# When does a flat rinse film prefer to open a dry patch?

A horizontal liquid film of thickness $h$ covers a partially wetting wafer. On a sufficiently wide wafer, it is metastable against a large dry patch when

$$h<h_c=2\,\ell\,\sin\frac{\theta}{2},\qquad \ell=\sqrt{\frac{\gamma}{\rho g}} .$$

Here $\gamma$ is the liquid–vapour surface tension, $\rho$ the liquid density minus the vapour density, $g$ the gravitational acceleration and $\theta$ the equilibrium contact angle, measured through the liquid. The length $\ell$ is the capillary length. Metastable means that every sufficiently small change of the film height raises the energy, while some large change lowers it.

The solid–vapour and solid–liquid interfaces have energies $\gamma_{SV}$ and $\gamma_{SL}$ per area. Young's equation links them to the contact angle:

$$\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta .$$

The film is macroscopic in this sense: its energy consists of interface energies and gravity, with no further dependence on thickness.

## Route 1: compare total energies

**Setup.** A fixed liquid volume $V=hA$ sits on a wafer of area $A$. A vertical rim confines it, and wetting the rim costs no energy. Let $z$ be the local liquid height, single-valued over the wafer. Where $z$ jumps, the vertical face counts as liquid surface. A fraction $x$ of the wafer is dry, with $0\le x<1$.

The intact flat film has the energy

$$E_0=A\left(\gamma_{SL}+\gamma+\tfrac12\rho g h^2\right).$$

**Step 1: a lower bound for every shape.** The liquid surface is at least as large as its projection, the wet area $(1-x)A$. The gravitational energy is $\tfrac12\rho g\int z^2\,dA$ over the wet area. By the Cauchy–Schwarz inequality,

$$\int z^2\,dA\;\ge\;\frac{V^2}{(1-x)A}=\frac{h^2A}{1-x}.$$

Every shape with dry fraction $x$ therefore satisfies

$$E\ge A\left[x\gamma_{SV}+(1-x)(\gamma_{SL}+\gamma)+\frac{\rho g h^2}{2(1-x)}\right].$$

Subtract $E_0$ and insert Young's equation:

$$E-E_0\ge A\,x\left[\frac{\rho g h^2}{2(1-x)}-\gamma(1-\cos\theta)\right].$$

**Step 2: name the threshold.** Define $h_c$ by

$$\tfrac12\rho g h_c^2=\gamma(1-\cos\theta)=2\gamma\sin^2\frac{\theta}{2}.$$

The positive solution is $h_c=2\ell\sin(\theta/2)$, and the bound becomes

$$E-E_0\ge B(x)=\tfrac12\rho g A\,x\left[\frac{h^2}{1-x}-h_c^2\right].$$

**Step 3: thick films.** If $h\ge h_c$, then $B(x)>0$ for every $x$ between 0 and 1. A dry patch of any size raises the energy, so the intact film is the state of lowest energy.

**Step 4: small changes of any film.** A height change smaller than $h$ everywhere cannot expose the solid. Then $x=0$ and $E\ge E_0$. Equality in the Cauchy–Schwarz step requires uniform $z$, so every such change raises the energy. This holds below $h_c$ as well.

**Step 5: a large patch in a thin film.** Take a round hole of radius $R$ with a vertical liquid wall. This trial shape need not be in equilibrium, because a trial energy below $E_0$ is enough to prove that a lower-energy state exists. The remaining film has thickness $h/(1-x)$, with $x=\pi R^2/A$. The wall adds its own surface energy:

$$\Delta E=B(x)+2\pi R\,\gamma\,\frac{h}{1-x}.$$

For fixed $R$ and $A\to\infty$ this becomes

$$\Delta E\to 2\pi R\,\gamma h-\tfrac12\pi R^2\rho g\,(h_c^2-h^2).$$

If $h<h_c$, the area term is negative and wins as soon as

$$R>R_t=\frac{4\ell^2h}{h_c^2-h^2}.$$

On a sufficiently wide wafer a lower-energy state then exists, and Step 4 shows that a barrier separates the intact film from it. On such a wafer the film is metastable for $h<h_c$, which proves the result. In the wide-wafer limit, any radius above $R_t$ is sufficient for a lower energy.

**Where the liquid ends up.** For a large wafer at fixed $x$, the wall energy grows as $\sqrt A$ and the area terms grow as $A$. The minimum of $B(x)$ then fixes the dry fraction:

$$\frac{h^2}{(1-x)^2}=h_c^2\quad\Rightarrow\quad 1-x=\frac{h}{h_c}.$$

The remaining liquid has thickness $h_c$.

## Route 2: balance forces at the edge

**Setup.** Consider a dry patch so large that its edge is straight. The wafer is dry on the left, and the film reaches the flat height $h$ far to the right. Let $s$ be the arc length along the liquid surface, starting at the contact line. Let $\psi$ be the slope angle of the surface, so that $dz/ds=\sin\psi$. At the contact line $z=0$ and $\psi=\varphi$, an angle still to be found. Far away $z=h$ and $\psi=0$.

**Step 1: pressure along the surface.** The flat film surface is at vapour pressure. Hydrostatics puts the liquid just below the surface at height $z$ at an excess pressure $\rho g(h-z)$. Laplace's law balances this excess with the curvature of the convex edge:

$$-\gamma\frac{d\psi}{ds}=\rho g(h-z).$$

**Step 2: integrate once.** Multiply by $dz/ds=\sin\psi$ and divide by $\gamma$:

$$-\sin\psi\,d\psi=\frac{h-z}{\ell^2}\,dz .$$

Integration from a point on the profile to the flat film gives

$$1-\cos\psi=\frac{(h-z)^2}{2\ell^2},\qquad\text{or}\qquad \sin\frac{\psi}{2}=\frac{h-z}{2\ell}.$$

At the contact line this reads

$$h=2\ell\sin\frac{\varphi}{2}.$$

Thus a film of thickness $h\le2\ell$ sets its own edge angle $\varphi$.

**Step 3: force on the contact line.** Count the horizontal force per length as positive when it points toward the dry side. The solid–vapour interface pulls toward the dry side. The solid–liquid interface pulls toward the liquid, and the liquid–vapour interface contributes $-\gamma\cos\varphi$:

$$f=\gamma_{SV}-\gamma_{SL}-\gamma\cos\varphi=\gamma(\cos\theta-\cos\varphi).$$

The line is at rest when $\varphi=\theta$, which means $h=2\ell\sin(\theta/2)=h_c$.

**Step 4: direction of motion.** Since $\sin(\varphi/2)$ increases with $\varphi$ from 0 to $\pi$, there are two cases away from balance:

- If $h<h_c$, then $\varphi<\theta$ and $f<0$. The line retreats into the liquid and the patch grows.
- If $h_c<h\le2\ell$, then $\varphi>\theta$ and $f>0$. The line advances and the patch closes.

**Agreement of the routes.** Subtract $1-\cos\varphi=h^2/(2\ell^2)$ from $1-\cos\theta=h_c^2/(2\ell^2)$ and multiply by $\gamma$:

$$-f=\gamma(\cos\varphi-\cos\theta)=\tfrac12\rho g\,(h_c^2-h^2).$$

In the wide-wafer limit, and leaving out the wall energy, the right side is the energy released per newly dried area in Route 1. The opening force per length equals that energy gain.

## What each route assumes

Both routes take a horizontal, smooth and uniform wafer, constant $\gamma$ and $\rho$, Young's equation, and a film energy without long-range surface forces. Evaporation and flow from outside are absent.

| | Route 1: energy | Route 2: force |
|---|---|---|
| Principle | Comparison of total energies | Laplace pressure and line force |
| Liquid | Fixed volume, confined by a neutral rim | Film height $h$ held far from the edge |
| Shape | Any single-valued height | Straight edge in hydrostatic equilibrium |
| Motion | None needed | Line follows the net force, without pinning |
| Thickness covered | Any macroscopic $h$ | $h\le2\ell$ |
| What it proves | Metastability below $h_c$ on a sufficiently wide wafer, lowest energy at or above $h_c$ | Growth or closure of an existing large patch |

Route 2 starts from an existing patch, so it does not show that the intact film resists small disturbances. Step 4 of Route 1 supplies that part.

## Worked case: a rinse film on a partially wetting wafer

Model an aqueous rinse film on an HF-treated silicon wafer with an assumed surface tension of 0.07 N/m, an assumed density of 1000 kg/m³ and an assumed contact angle of 70°. Take $g$ = 9.81 m/s², a wafer diameter of 300 mm and a film thickness of 1 mm.

1. The capillary length is $\ell$ = 2.67 mm.
2. The critical thickness is $h_c$ = 3.06 mm. The film is thinner than this.
3. The edge of a large patch has the angle $\varphi$ = 21.6°, smaller than $\theta$. The opening force is $-f$ = 0.0412 N/m.
4. The sufficient radius in the wide-wafer limit is $R_t$ = 3.40 mm.
5. For a trial hole of radius 10 mm, the finite-wafer formula gives $\Delta E$ = −8.50 × 10⁻⁶ J. The negative sign shows that this hole has less energy than the intact film, so the film is metastable on this wafer.

The contact angle decides the state of the same film. The two additional angles below are also assumed. At 45° the same trial hole gives $\Delta E$ = −4.75 × 10⁻⁷ J, again negative.

$R$, the radius of the trial hole, is varied in the plot of the finite-wafer $\Delta E$ for three contact angles, with the film thickness fixed at 1 mm, the wafer diameter at 300 mm and the liquid properties as above. At 45° and 70° the energy first rises and then falls below that of the intact film, at a smaller radius for the larger angle. At 20° it rises over the whole plotted range.

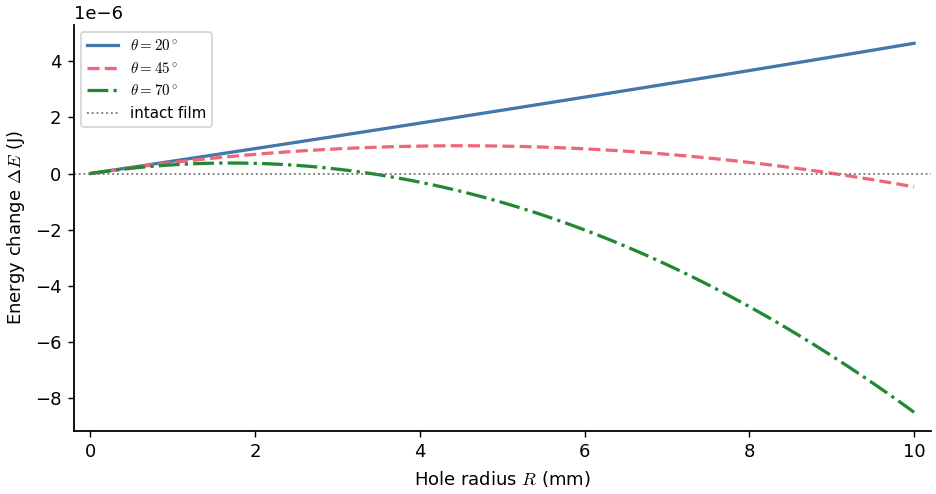

| $\theta$ | $h_c$ | State of the 1 mm film |
|---|---|---|
| 20° | 0.928 mm | Lowest energy |
| 45° | 2.04 mm | Metastable |
| 70° | 3.06 mm | Metastable |

At 70°, the large-wafer energy minimum leaves a fraction 0.326 of the area wet, under liquid of thickness $h_c$. In the wide-wafer limit, the intact film is the lowest-energy state only if $h\ge h_c$.